# Weighing an ion's energy by its crowding

An F⁺ ion drifts outwards from the core of a model fluorine plasma, where cold F⁻ ions (0.1 eV) mix with hot electrons (6 eV). How much kinetic energy does it carry across the core edge? The model treats the positive ions as one cold, collisionless stream and solves its motion together with Poisson's equation. No speed is plotted, but density and potential together reveal it.

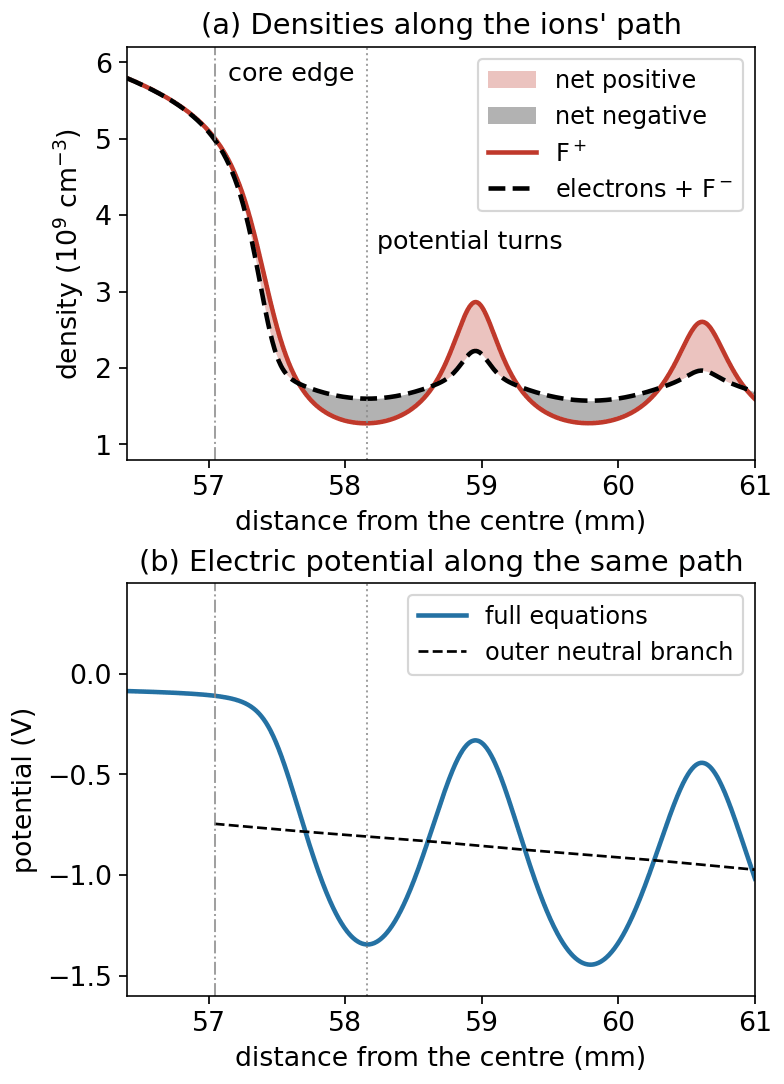

**Derivation.** Let the ion cross the core edge (dash-dotted line) with energy $E_1$, where the F⁺ density is $n_1$. After the potential has fallen by $\Delta$ volts below its edge value, the ion's energy is $E_1+e\Delta$. Over so short a path few new ions are created, so density times speed is nearly constant. Speed goes as the square root of energy, hence

$$\left(\frac{n_1}{n}\right)^2 = 1+\frac{e\Delta}{E_1}.$$

**Finding the energy.** Follow the ion to the dotted line. The red curve drops from about 5.0 to 1.3, while the potential falls by about 1.24 V:

$$E_1 \approx \frac{1.24\ \text{eV}}{(5.0/1.3)^2-1} \approx 0.09\ \text{eV}.$$

In a plasma of cold positive ions and 6 eV electrons alone, an ion would need 3 eV to enter a sheath. Here the cold F⁻ ions do much of the shielding at the edge, and they lower the requirement to this tiny value.

**Test.** Beyond the dotted line the ion climbs a potential hill and slows down. At the first hilltop $\Delta\approx0.22$ V, so the formula predicts

$$n \approx 5.0\sqrt{\frac{0.09}{0.09+0.22}} \approx 2.7.$$

Now read the first red crest in panel (a). It stands slightly higher, which is the side the neglected ionization requires: new ions add to the flow and, born at rest, lower its mean speed.

The test checks the model's ion, not a laboratory one. In a real plasma, ions born in the potential wells could be trapped there and reshape the hills.